# Apparent Curie–Weiss law of a paraelectric film with a dead layer

## Statement

A film of total thickness $t$ lies between two parallel metal electrodes. It consists of an interior of thickness $t-t_d$ and a dead layer of thickness $t_d$, with $0<t_d<t$. The interior has the relative permittivity

$$\kappa_b(T)=\frac{C}{T-T_0},\qquad T>T_0, \tag{1}$$

and the dead layer has a relative permittivity $\kappa_d>0$ that does not depend on temperature. The apparent relative permittivity of the whole film then also follows a Curie–Weiss law,

$$\kappa_{\rm app}(T)=\frac{C'}{T-T_0'},\qquad T>T_0, \tag{2}$$

with the apparent constants

$$C'=C\,\frac{t}{t-t_d},\qquad T_0'=T_0-\frac{C\,t_d}{\kappa_d\,(t-t_d)}. \tag{3}$$

The dead layer raises the Curie constant and lowers the Curie–Weiss temperature.

## Premises and conventions

- All permittivities $\kappa$ are relative to $\varepsilon_0$. $T$, $T_0$ and $C>0$ are in kelvin.
- The layers are plane and parallel to the electrodes, and fields are uniform along the plane. Edge fields are left out.
- The electrodes are equipotential plates, so the whole voltage drops across the film.
- The response is linear: the voltage $V$ is a small signal about zero bias, and $D=\varepsilon_0\kappa E$ holds in each layer.
- The layers carry no free charge, either in their volume or at their common interface.
- $C$, $T_0$, $t$, $t_d$ and $\kappa_d$ do not vary over the temperature range considered. $C$ and $T_0$ describe the interior in the strain state that it has in the film.
- The apparent permittivity is defined by treating the film as one homogeneous layer of thickness $t$. If $\sigma$ is the free charge per area on the positive electrode, then

$$\frac{\sigma}{V}=\frac{\varepsilon_0\,\kappa_{\rm app}}{t}. \tag{4}$$

## Proof

**Step 1: the series law.** Let $E_b$ and $E_d$ be the fields in the interior and in the dead layer, both along the film normal. Without free charge in the film, Gauss's law makes the normal displacement $D$ the same everywhere between the electrodes. At the positive electrode it gives $D=\sigma$. Hence

$$E_b=\frac{\sigma}{\varepsilon_0\kappa_b},\qquad E_d=\frac{\sigma}{\varepsilon_0\kappa_d}.$$

The voltage is the sum of field times thickness:

$$V=E_b(t-t_d)+E_d\,t_d=\frac{\sigma}{\varepsilon_0}\left(\frac{t-t_d}{\kappa_b}+\frac{t_d}{\kappa_d}\right).$$

Definition (4) gives $V=\sigma t/(\varepsilon_0\kappa_{\rm app})$. Equating the two expressions and cancelling $\sigma/\varepsilon_0$ yields

$$\frac{t}{\kappa_{\rm app}}=\frac{t-t_d}{\kappa_b}+\frac{t_d}{\kappa_d}. \tag{5}$$

**Step 2: the temperature dependence.** By (1), $1/\kappa_b=(T-T_0)/C$. Inserting this in (5) and dividing by $t$ gives

$$\frac{1}{\kappa_{\rm app}}=\frac{t-t_d}{C\,t}\,(T-T_0)+\frac{t_d}{\kappa_d\,t}. \tag{6}$$

The reciprocal permittivity is a linear function of $T$. The dead layer adds a constant to it and reduces its slope.

**Step 3: the apparent constants.** Take the slope out as a common factor:

$$\frac{1}{\kappa_{\rm app}}=\frac{t-t_d}{C\,t}\left[T-T_0+\frac{C\,t_d}{\kappa_d(t-t_d)}\right].$$

The prefactor is $1/C'$ and the bracket is $T-T_0'$, with $C'$ and $T_0'$ from (3). Taking the reciprocal gives (2). The bracket is positive for $T>T_0$, so the division is allowed.

**Step 4: uniqueness.** Suppose another pair of constants reproduced $\kappa_{\rm app}$ on an interval of temperature. The two reciprocals would be linear functions that agree on that interval, so they would have the same slope and the same zero. The slope fixes $C'$ and the zero fixes $T_0'$. A Curie–Weiss fit to the film therefore returns the values (3). $\blacksquare$

## Consequences

**Dead layers at both electrodes.** Let two such layers have thicknesses $t_1,t_2$ and constant permittivities $\kappa_1,\kappa_2$. The voltage sum in step 1 then contains $t_1/\kappa_1+t_2/\kappa_2$ in place of $t_d/\kappa_d$. All results remain valid with

$$t_d=t_1+t_2,\qquad \frac{t_d}{\kappa_d}=\frac{t_1}{\kappa_1}+\frac{t_2}{\kappa_2}.$$

**No divergence at $T_0$.** As $T$ falls towards $T_0$, the interior permittivity diverges, but (6) gives

$$\kappa_{\rm app}\to\kappa_d\,\frac{t}{t_d}.$$

The apparent temperature $T_0'$ lies below $T_0$, outside the range of premise (1). It is the zero of an extrapolated straight line, and the derivation assigns no divergence of the film's permittivity to it.

**When the film permittivity is reduced.** Dividing (5) by $t$ and subtracting $1/\kappa_b$ gives

$$\frac{1}{\kappa_{\rm app}}-\frac{1}{\kappa_b}=\frac{t_d}{t}\left(\frac{1}{\kappa_d}-\frac{1}{\kappa_b}\right).$$

The film has a lower permittivity than its interior exactly when $\kappa_d<\kappa_b$. The two are equal at $T=T_0+C/\kappa_d$, where both equal $\kappa_d$.

**Dead-layer parameters from a fit.** Since $C/(t-t_d)=C'/t$, the shift in (3) can be written as

$$T_0-T_0'=\frac{C'}{t}\,\frac{t_d}{\kappa_d}. \tag{7}$$

If $T_0$ is known separately, the fitted pair $C',T_0'$ gives the ratio $t_d/\kappa_d$. If $C$ is known as well, the two parameters separate:

$$t_d=t\left(1-\frac{C}{C'}\right),\qquad \kappa_d=\frac{C'-C}{T_0-T_0'}. \tag{8}$$

The first relation is (3) solved for $t_d$. The second follows from $C'-C=C\,t_d/(t-t_d)$, which is $\kappa_d$ times the shift.

**Thickness series.** Let films of different $t$ share the same $C$, $T_0$, $t_d$ and $\kappa_d$. From (3),

$$\frac{1}{C'}=\frac{1}{C}-\frac{t_d}{C}\,\frac{1}{t},\qquad
\frac{T_0'}{C'}=\frac{T_0}{C}-t_d\left(\frac{T_0}{C}+\frac{1}{\kappa_d}\right)\frac{1}{t}.$$

Both quantities are linear in $1/t$. The intercept and slope of the first line give $C$ and $t_d$. The intercept of the second then gives $T_0$, and its slope gives $\kappa_d$. Two thicknesses suffice to fix the two lines. For $t\to\infty$ at fixed $t_d$, the apparent constants tend to $C$ and $T_0$.

## Numerical illustration

Consider a model of a (Ba,Sr)TiO$_3$ film in its paraelectric phase, with total thickness 100 nm, between Pt electrodes. The electrodes enter as equipotential plates. The interior has an assumed Curie constant $C=$ 10⁵ K and an assumed Curie–Weiss temperature $T_0=$ 200 K. The dead layer has an assumed total thickness $t_d=$ 2 nm and an assumed permittivity $\kappa_d=$ 40. The results below belong to this model.

Equation (3) gives

- an apparent Curie constant $C'=$ 1.020 × 10⁵ K, which is 2.04 % above $C$;
- a shift $T_0-T_0'=$ 51.0 K;
- an apparent Curie–Weiss temperature $T_0'=$ 149 K.

The permittivities at two temperatures follow from (1) and the series law (5):

| $T$ (K) | interior $\kappa_b$ | film $\kappa_{\rm app}$ |
|---|---|---|
| 300 | 1000 | 676 |
| 360 | 625 | 484 |

A straight line through the two reciprocals of $\kappa_{\rm app}$ has the inverse slope

$$\frac{T_2-T_1}{1/\kappa_{\rm app}(T_2)-1/\kappa_{\rm app}(T_1)},$$

where $T_1$ and $T_2$ are the temperatures in the table. Its value is 1.020 × 10⁵ K, and the line reaches zero at 149 K. These are the values of $C'$ and $T_0'$ found from (3).

The straight line for the film reaches zero 51.0 K below the line for the interior. Plotted are the reciprocal permittivities $1/\kappa_{\rm app}$ and $1/\kappa_b$, multiplied by $10^3$, against temperature for $t=$ 100 nm, $t_d=$ 2 nm, $\kappa_d=$ 40, $C=$ 10⁵ K and $T_0=$ 200 K. Below $T_0$ both lines are only extrapolations, so the zero at $T_0'$ marks no divergence of the film's permittivity.

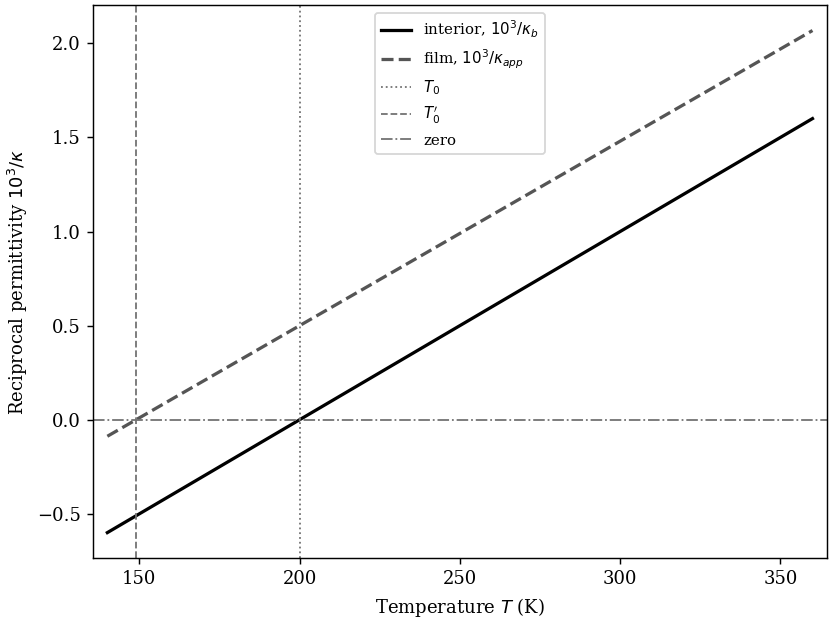

The voltage division shows where the reduction comes from. By step 1, the dead layer takes the fraction

$$\frac{E_d\,t_d}{V}=\frac{t_d}{t}\,\frac{\kappa_{\rm app}}{\kappa_d}$$

of the applied voltage. At 300 K this is 33.8 %, while the layer occupies 2 % of the thickness. As $T$ approaches $T_0$ from above, the film permittivity tends to the finite value $\kappa_d t/t_d=$ 2000.